\section*{The sliding mode of a composite crystal}

A composite crystal consists of two interpenetrating subsystems $j=1,2$ with periods $c_1,c_2$ along a common axis $z$. The displacements $u_j(z,t)$ point along $z$ and do not depend on the transverse coordinates. A dot means $\partial/\partial t$, a prime $\partial/\partial z$. Waves are written $\exp[i(kz-\omega t)]$ with real $k>0$ and complex $\omega$, so $-\mathrm{Im}\,\omega$ is the decay rate of the amplitude.

\subsection*{Problem 1. Free sliding}

Shift two rigid subsystems by constants $u_j$, so that their phases are $\theta_j=2\pi(z-u_j)/c_j$. Their interaction energy per volume, $W(\theta_1,\theta_2)$, is $2\pi$-periodic in each phase and has an absolutely convergent Fourier series. How does its mean over $z$ depend on the shifts?

\paragraph{Solution.} The series is
\begin{equation}
W=\sum_{m,n}W_{mn}\,e^{iQ_{mn}z}\,e^{-2\pi i(mu_1/c_1+nu_2/c_2)},
\qquad Q_{mn}=2\pi\Big(\frac{m}{c_1}+\frac{n}{c_2}\Big).
\end{equation}
The mean keeps the terms with $Q_{mn}=0$. If $c_1/c_2=M/N$ in lowest terms, these are $(m,n)=l(M,-N)$ with integer $l$, and
\begin{equation}
\langle W\rangle=\sum_l W_{lM,-lN}\,e^{-2\pi i\,lM(u_1-u_2)/c_1}.
\end{equation}
This periodic function of $u_1-u_2$ can pin the subsystems to each other. If $c_1/c_2$ is irrational, $Q_{mn}=0$ forces $m=n=0$. Then $\langle W\rangle=W_{00}$, and a uniform relative shift costs no energy.

A scattering density periodic in both phases has an expansion of the same form, so the Bragg reflections lie at the axial wave numbers $Q_{mn}$. Those with $n=0$ are the main reflections of subsystem 1, those with $m=0$ the main reflections of subsystem 2.

\subsection*{Problem 2. Equations of motion}

From here on adopt four premises.
\begin{enumerate}
\item The subsystems are unpinned: the energy stays independent of a uniform $u_1-u_2$ when they are allowed to modulate each other.
\item Strains are small and $kc_j\ll1$. The elastic energy per volume is $(K_1u_1'^2+K_2u_2'^2)/2$, with no cross term.
\item Subsystem 1 feels a friction force $-g(\dot u_1-\dot u_2)$ per volume, subsystem 2 the opposite force. There is no other damping.
\item The mass densities $\rho_j$, the stiffnesses $K_j$ and $g$ are positive constants, all referred to the volume of the whole crystal.
\end{enumerate}
Write the equations of motion and show that no wave grows.

\paragraph{Solution.} Subsystem $j$ carries the stress $K_ju_j'$. Newton's law gives
\begin{equation}\label{eq:motion}
\begin{aligned}
\rho_1\ddot u_1&=K_1u_1''-g(\dot u_1-\dot u_2),\\
\rho_2\ddot u_2&=K_2u_2''+g(\dot u_1-\dot u_2).
\end{aligned}
\end{equation}
Friction cancels in the sum, so it conserves the total momentum. Multiply the equations by $\dot u_1$ and $\dot u_2$, add, and integrate by parts over one wavelength:
\begin{equation}
\frac{d}{dt}\int\frac12\sum_j\big(\rho_j\dot u_j^2+K_ju_j'^2\big)\,dz=-g\int(\dot u_1-\dot u_2)^2\,dz\le0.
\end{equation}
The energy of a wave is positive and cannot increase. Hence $\mathrm{Im}\,\omega\le0$.

\subsection*{Problem 3. Dispersion relation}

Find the equation for $\omega(k)$ and its roots at $k=0$. Rewrite the motion in centre-of-mass and relative coordinates.

\paragraph{Solution.} Define $\rho=\rho_1+\rho_2$, $K=K_1+K_2$, the mass fractions $x_j=\rho_j/\rho$, and
\begin{equation}\label{eq:defs}
v_j^2=\frac{K_j}{\rho_j},\qquad v^2=\frac{K}{\rho},\qquad
\Delta=v_1^2-v_2^2,\qquad \Gamma=g\,\frac{\rho_1+\rho_2}{\rho_1\rho_2}.
\end{equation}
Since $v^2=x_1v_1^2+x_2v_2^2$,
\begin{equation}\label{eq:diffs}
v_1^2-v^2=x_2\Delta,\qquad v^2-v_2^2=x_1\Delta .
\end{equation}
A plane wave turns \eqref{eq:motion} into
\begin{equation}\label{eq:matrix}
\begin{pmatrix}K_1k^2-\rho_1\omega^2-ig\omega& ig\omega\\ ig\omega&K_2k^2-\rho_2\omega^2-ig\omega\end{pmatrix}
\begin{pmatrix}u_1\\u_2\end{pmatrix}=0 .
\end{equation}
The terms in $g^2$ cancel in the determinant. Division by $\rho_1\rho_2$ leaves
\begin{equation}\label{eq:P}
P(\omega)=(\omega^2-v_1^2k^2)(\omega^2-v_2^2k^2)+i\Gamma\omega\,(\omega^2-v^2k^2)=0 .
\end{equation}
The coefficient of $\omega^3$ shows that the four roots add up to $-i\Gamma$ at every $k$. At $k=0$, $P=\omega^3(\omega+i\Gamma)$: three roots vanish and one is $-i\Gamma$.

Now put $U=x_1u_1+x_2u_2$ and $r=u_1-u_2$, so that $u_1=U+x_2r$ and $u_2=U-x_1r$. Add the equations \eqref{eq:motion} and divide by $\rho$; then divide each by its own $\rho_j$ and subtract:
\begin{equation}\label{eq:Ur}
\begin{aligned}
\ddot U&=v^2U''+x_1x_2\Delta\,r'',\\
\ddot r+\Gamma\dot r&=v_r^2\,r''+\Delta\,U'',\qquad v_r^2=x_2v_1^2+x_1v_2^2 .
\end{aligned}
\end{equation}
Thus $\Gamma$ is the rate at which a uniform relative velocity dies out. Define one more speed, $v_s=v_1v_2/v$. From $v_r^2=v_1^2+v_2^2-v^2$ and \eqref{eq:diffs},
\begin{equation}\label{eq:vs}
v_r^2-v_s^2=\frac{x_1x_2\Delta^2}{v^2}\ge0 .
\end{equation}

\subsection*{Problem 4. Large $k$: two sound waves}

For $v_1\ne v_2$, find the roots at large $k$, their damping and their displacement patterns.

\paragraph{Solution.} With $\omega$ of order $k$, the first term of \eqref{eq:P} is of order $k^4$ and the second of order $k^3$. The leading roots are therefore $\pm v_1k$ and $\pm v_2k$. Insert $\omega=v_1k+\delta$ and collect the terms in $k^3$, using \eqref{eq:diffs}:
\begin{equation}
2v_1\Delta\,\delta+i\Gamma v_1x_2\Delta=0 .
\end{equation}
So $\delta=-i\Gamma x_2/2=-ig/(2\rho_1)$. The other three roots follow by reversing the sign of $v_1$ and by exchanging the labels:
\begin{equation}\label{eq:high}
\omega\simeq\pm v_jk-\frac{ig}{2\rho_j},\qquad v_j^2=\frac{K_j}{\rho_j}.
\end{equation}
The four roots add up to $-ig(1/\rho_1+1/\rho_2)=-i\Gamma$, as required. The dropped terms are of relative order $\Gamma/(v_jk)$ and $\Gamma/(|v_1-v_2|k)$. With premise 2, \eqref{eq:high} therefore holds for
\begin{equation}\label{eq:window}
\frac{\Gamma}{\min(v_1,v_2,|v_1-v_2|)}\ll k\ll\frac1{\max(c_1,c_2)} .
\end{equation}
On branch 1 the second row of \eqref{eq:matrix} gives $u_2/u_1\simeq igv_1/(\rho_2\Delta k)$, which falls as $1/k$. Each wave thus runs on one subsystem and is damped by friction against the other, which stays at rest to leading order.

\subsection*{Problem 5. Small $k$: sound and diffusion}

Find the four roots for $k\to0$ through order $k^2$, with their displacement patterns.

\paragraph{Solution.} The patterns follow from the first row of \eqref{eq:matrix}:
\begin{equation}\label{eq:ratio}
\frac{u_2}{u_1}=1+i\,\frac{K_1k^2-\rho_1\omega^2}{g\omega}.
\end{equation}

\emph{Sound.} For $\omega$ of order $k$ the friction term of \eqref{eq:P} now leads, and it requires $\omega^2=v^2k^2$. Insert $\omega=\pm vk+\epsilon k^2$. By \eqref{eq:diffs}, the terms in $k^4$ give $-x_1x_2\Delta^2+2i\Gamma v^2\epsilon=0$, so
\begin{equation}\label{eq:sound}
\omega\simeq\pm vk-iAk^2,\qquad v^2=\frac{K_1+K_2}{\rho_1+\rho_2},\qquad A=\frac{x_1x_2\Delta^2}{2\Gamma v^2}.
\end{equation}
Equation \eqref{eq:ratio} gives $u_2/u_1\to1$. Friction locks the subsystems together, and they move with the summed stiffness and the summed density.

\emph{Sliding mode.} For the third root that vanishes with $k$, insert $\omega=\epsilon k^2$. The terms in $k^4$ give $v_1^2v_2^2-i\Gamma v^2\epsilon=0$, so
\begin{equation}\label{eq:D}
\omega\simeq-iDk^2,\qquad D=\frac{v_s^2}{\Gamma}=\frac{K_1K_2}{g\,(K_1+K_2)}.
\end{equation}
Equation \eqref{eq:ratio} gives $u_2/u_1\to1-K_1/(gD)=-K_1/K_2$. One subsystem is compressed where the other is stretched, and the total stress $K_1u_1'+K_2u_2'$ vanishes to leading order.

The densities drop out of $D$ because the inertial terms $\rho_j\omega^2$ are of order $k^4$ in this mode, while the elastic and friction terms are of order $k^2$. Without inertia, \eqref{eq:motion} reads $u_1''=g\dot r/K_1$ and $u_2''=-g\dot r/K_2$. Subtraction gives the diffusion equation
\begin{equation}
\dot r=D\,r'',\qquad \frac1D=g\Big(\frac1{K_1}+\frac1{K_2}\Big).
\end{equation}

\emph{Fast relaxation.} The sum of the roots fixes the fourth:
\begin{equation}\label{eq:fast}
\omega\simeq-i\big[\Gamma-Dk^2-2Ak^2\big].
\end{equation}
Here $u_2/u_1\to1-\rho_1\Gamma/g=-\rho_1/\rho_2$. The subsystems move against each other with the centre of mass at rest.

\subsection*{Problem 6. The crossover}

(a) At what frequency does friction give way to inertia? (b) Solve the case $v_1=v_2$. (c) For any $v_1,v_2$, find the largest wave number $k_c$ at which a mode decays without oscillating, and bound it.

\paragraph{Solution.} (a) In the equation for $r$ in \eqref{eq:Ur}, inertia contributes $-\omega^2r$ and friction $-i\Gamma\omega r$. Their magnitudes are in the ratio $|\omega|/\Gamma$ and are equal at
\begin{equation}\label{eq:cross}
|\omega|=\Gamma=\frac{g\,(\rho_1+\rho_2)}{\rho_1\rho_2}.
\end{equation}
Friction dominates the relative motion below this frequency, inertia above it.

(b) With $\Delta=0$ the equations \eqref{eq:Ur} decouple and $v_r=v_s=v$. The coordinate $U$ carries undamped sound. The coordinate $r$ obeys $\omega^2+i\Gamma\omega-v^2k^2=0$, so
\begin{equation}
\omega=-\frac{i\Gamma}{2}\pm\sqrt{v^2k^2-\frac{\Gamma^2}{4}} .
\end{equation}
At small $k$ these are the roots \eqref{eq:D} and \eqref{eq:fast}. They meet at $k_c=\Gamma/(2v)$ and form a propagating pair beyond it.

(c) A mode without oscillation has $\omega=-i\eta k$ with a real speed $\eta$. Problem 2 excludes $\eta<0$, and $P(0)\ne0$ excludes $\eta=0$. Equation \eqref{eq:P} becomes $k(\eta^2+v_1^2)(\eta^2+v_2^2)=\Gamma\eta(\eta^2+v^2)$. With $v_1^2+v_2^2=v^2+v_r^2$ and $v_1v_2=vv_s$ this is
\begin{equation}\label{eq:H}
\frac{\Gamma}{k}=H(\eta)=\eta+\frac{B(\eta)}{\eta},\qquad
B(\eta)=\frac{v_r^2\eta^2+v_s^2v^2}{\eta^2+v^2}.
\end{equation}
The function $H$ is positive and diverges at both ends. For $\eta\to0$, $H\simeq v_s^2/\eta$ returns the sliding mode; for $\eta\to\infty$, $H\simeq\eta$ returns the fast relaxation. Hence
\begin{equation}\label{eq:kc}
k_c=\frac{\Gamma}{\min_\eta H(\eta)} .
\end{equation}
For $k<k_c$ there are at least two purely damped modes, and for $k>k_c$ there is none.

Now $B$ is a weighted mean of $v_s^2$ and $v_r^2$, so by \eqref{eq:vs} $v_s^2\le B\le v_r^2$. This gives $H\ge\eta+v_s^2/\eta\ge2v_s$ for every $\eta$, and $H(v_r)\le2v_r$. Therefore
\begin{equation}\label{eq:bounds}
\frac{\Gamma}{2v_r}\le k_c\le\frac{\Gamma}{2v_s}.
\end{equation}
The last purely damped modes disappear at $k_c$, where a wave with a speed between $v_s$ and $v_r$ would have the frequency $\Gamma/2$.  The separation into one wave per subsystem holds under the condition \eqref{eq:window}.

\subsection*{Problem 7. The sliding mode in a scattering spectrum}

Consider kinematic one-phonon scattering at the axial wave number $Q_{m0}+k$ from a crystal in classical thermal equilibrium. Assume that subsystem 1 alone contributes to the structure factor of this main reflection. The spectrum is then proportional to the time Fourier transform of the autocorrelation of $u_1$ at wave number $k$. What share of it belongs to the sliding mode as $k\to0$?

\paragraph{Solution.} The energy has no cross terms, so at equal times $u_1$ is uncorrelated with $u_2$ and with both velocities. By Onsager's regression principle, the normalised autocorrelation for $t>0$ is the solution of \eqref{eq:motion} that starts at rest with amplitudes $u_1=1$, $u_2=0$. Its Laplace transforms $\hat u_j(s)$ obey
\begin{equation}
\begin{aligned}
(\rho_1s^2+K_1k^2+gs)\,\hat u_1-gs\,\hat u_2&=\rho_1s+g,\\
-gs\,\hat u_1+(\rho_2s^2+K_2k^2+gs)\,\hat u_2&=-g .
\end{aligned}
\end{equation}
Elimination of $\hat u_2$ gives
\begin{equation}
\hat u_1=\frac{\rho_1s\,(\rho_2s^2+K_2k^2)+g\,(\rho s^2+K_2k^2)}
{(\rho_1s^2+K_1k^2)(\rho_2s^2+K_2k^2)+gs\,(\rho s^2+Kk^2)} .
\end{equation}
The poles are $s=-i\omega$, with $\omega$ a root of \eqref{eq:P}. Each residue is the numerator divided by the derivative of the denominator. To leading order in $k$:
\begin{itemize}
\item at $s=-Dk^2$ it is $gK_2k^2/(gKk^2)=K_2/K$;
\item at $s=\pm ivk$ it is $-gK_1k^2/(-2gKk^2)=(K_1/K)/2$.
\end{itemize}
These three residues add up to the initial value 1, so the weight of the fast relaxation tends to zero. Hence
\begin{equation}\label{eq:corr}
u_1(t)\simeq\frac{K_2}{K}\,e^{-Dk^2t}+\frac{K_1}{K}\,e^{-Ak^2t}\cos vkt .
\end{equation}
In energy transfer, the spectrum is a central Lorentzian of half width at half maximum $\hbar Dk^2$, and a sound doublet at $\pm\hbar vk$. The central line holds the share $K_2/K$. Near a main reflection of subsystem 2 the labels are exchanged: the width is the same and the share is $K_1/K$.

\subsection*{Problem 8. Si helix against Mn chimney}

Model the higher manganese silicide MnSi$_\gamma$, $\gamma=1.74$, as a Mn chimney (subsystem 1) with Si helices (subsystem 2) that slide along its axis. The atomic masses are $m_1=54.94$ amu and $m_2=28.09$ amu. Assume that both subsystems hold equally many atoms per period in a given cross-section, that $\gamma$ is the rounded value of an irrational ratio, and that the premises of Problem 2 hold. Take the assumed parameters
\begin{equation}
\begin{gathered}
c_1=0.4\ \mathrm{nm},\qquad \rho=5000\ \mathrm{kg\,m^{-3}},\qquad g=10^{14}\ \mathrm{kg\,m^{-3}\,s^{-1}},\\
K_1=200\ \mathrm{GPa},\qquad K_2=50\ \mathrm{GPa}.
\end{gathered}
\end{equation}
The results that rest on them belong to this model. (a) Find the speeds, $D$ and the crossover. (b) Compare both limits with the roots of \eqref{eq:P}. (c) Near which main reflections does the sliding mode take the larger share of the spectrum?

\paragraph{Solution.} (a) The number of atoms per length is proportional to $1/c_j$. So $c_1/c_2=\gamma$ and $c_2=0.230$ nm. The Mn mass fraction is $x_1=m_1/(m_1+\gamma m_2)=0.529$, which gives $\rho_1=2646$ and $\rho_2=2354$ kg\,m$^{-3}$.

At large $k$, by \eqref{eq:high}, the Mn wave has $v_1=8.69$ km/s and decay rate $18.9$ ns$^{-1}$. The Si wave has $v_2=4.61$ km/s and decay rate $21.2$ ns$^{-1}$. At small $k$, by \eqref{eq:sound} and \eqref{eq:D},
\begin{equation}
v=7.07\ \mathrm{km/s},\qquad A=0.917\ \mathrm{cm^2/s},\qquad D=4\ \mathrm{cm^2/s}.
\end{equation}
The crossover frequency is $\Gamma=80.3$ ns$^{-1}$, or $\hbar\Gamma=0.0528$ meV. With $v_s=5.67$ km/s and $v_r=6.84$ km/s, \eqref{eq:bounds} places $k_c$ between $0.00587$ and $0.00708$ nm$^{-1}$. Numerical minimisation in \eqref{eq:kc} gives $k_c=0.00650$ nm$^{-1}$, a wavelength of $966$ nm.

(b) Put $\sigma=-i\omega/\Gamma$, $\kappa=vk/\Gamma$ and $a_j=v_j^2/v^2$. Then $P/\Gamma^4$ has real coefficients and splits into two real quadratics, I and II:
\begin{equation}
\begin{aligned}
&\sigma^4+\sigma^3+(a_1+a_2)\kappa^2\sigma^2+\kappa^2\sigma+a_1a_2\kappa^4\\
&\qquad=\big[\sigma^2+p\sigma+q_{\mathrm I}\big]\big[\sigma^2+(1-p)\sigma+q_{\mathrm{II}}\big].
\end{aligned}
\end{equation}
The coefficients of $\sigma^2$ and $\sigma$ give
\begin{equation}
q_{\mathrm I}+q_{\mathrm{II}}=T=(a_1+a_2)\kappa^2-p(1-p),\qquad q_{\mathrm I}=\frac{\kappa^2-pT}{1-2p}.
\end{equation}
Solve the remaining condition $q_{\mathrm I}q_{\mathrm{II}}=a_1a_2\kappa^4$ numerically for $0<p<1/2$. Each quadratic then yields a pair of roots, listed by speed $|\mathrm{Re}\,\omega|/k$ and decay rate $-\mathrm{Im}\,\omega$.

\begin{center}
\begin{tabular}{ccccc}
$k$ & speed I & decay rate I & speed II & decay rate II\\
(nm$^{-1}$) & (km/s) & (ns$^{-1}$) & (km/s) & (ns$^{-1}$)\\ \hline
$0.001$ & $7.07$ & $0.0918$ & none & $0.403$ and $79.7$\\
$0.005$ & $7.14$ & $2.36$ & none & $12.4$ and $63.1$\\
$0.02$ & $8.32$ & $17.0$ & $4.65$ & $23.1$\\
$0.2$ & $8.69$ & $18.9$ & $4.61$ & $21.3$
\end{tabular}
\end{center}

The first two rows lie below $k_c$, and pair II is purely damped there. The first row agrees with \eqref{eq:sound}, \eqref{eq:D} and \eqref{eq:fast} within 2 percent: pair I is the common sound wave, pair II the sliding mode and the fast relaxation. In the last row $\Gamma/(|v_1-v_2|k)=0.098$ and $kc_1=0.080$, inside the range \eqref{eq:window}. That row agrees with \eqref{eq:high} within 2 percent: pair I is the Mn wave, pair II the Si wave.

Solving the two quadratics at every $k$, with the same parameters, gives the decay rates plotted here against the small-$k$ limits $Ak^2$, $Dk^2$ and $\Gamma$. The sliding mode rises from $Dk^2$ and the fast relaxation falls from $\Gamma$ until they meet at $k_c=0.00650$ nm$^{-1}$, beyond which they form one propagating pair whose decay rate tends to $g/(2\rho_2)=21.2$ ns$^{-1}$. Pair I passes smoothly from $Ak^2$ towards $g/(2\rho_1)=18.9$ ns$^{-1}$.

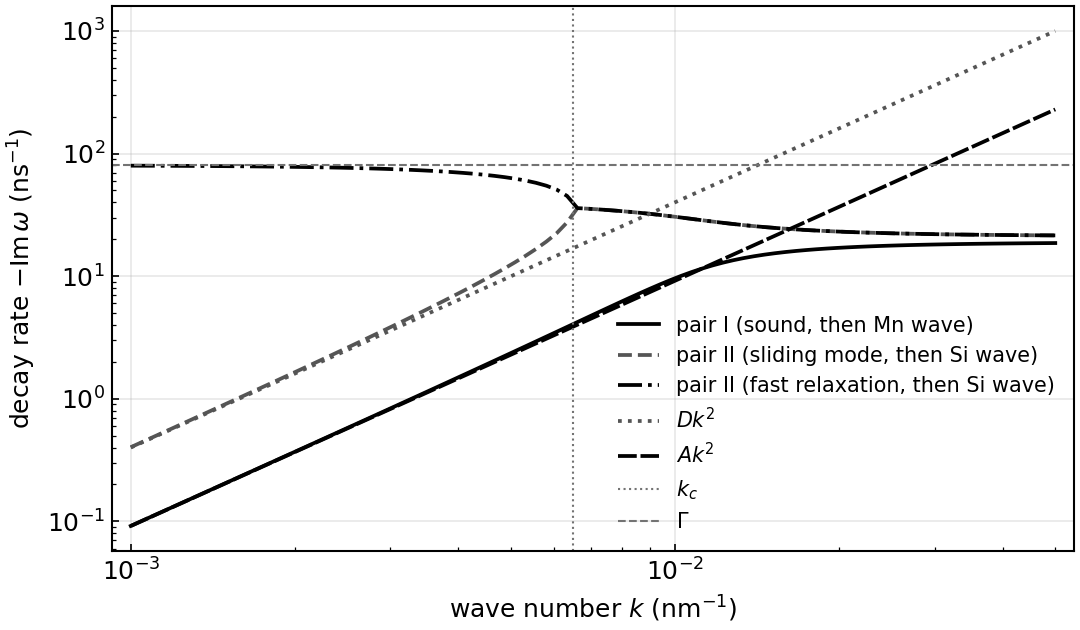

(c) At $k=0.001$ nm$^{-1}$, \eqref{eq:corr} gives a sound doublet at $\pm0.00465$ meV and a central line of half width $2.63 \times 10^{-4}$ meV. As $k\to0$ the central line holds the share $K_2/K=0.20$ near a Mn main reflection and $K_1/K=0.80$ near a Si main reflection. In the sliding mode of this model the Si helix moves against the Mn chimney with $K_1/K_2=4.0$ times the chimney's amplitude, and the mode takes the larger share near the Si reflections.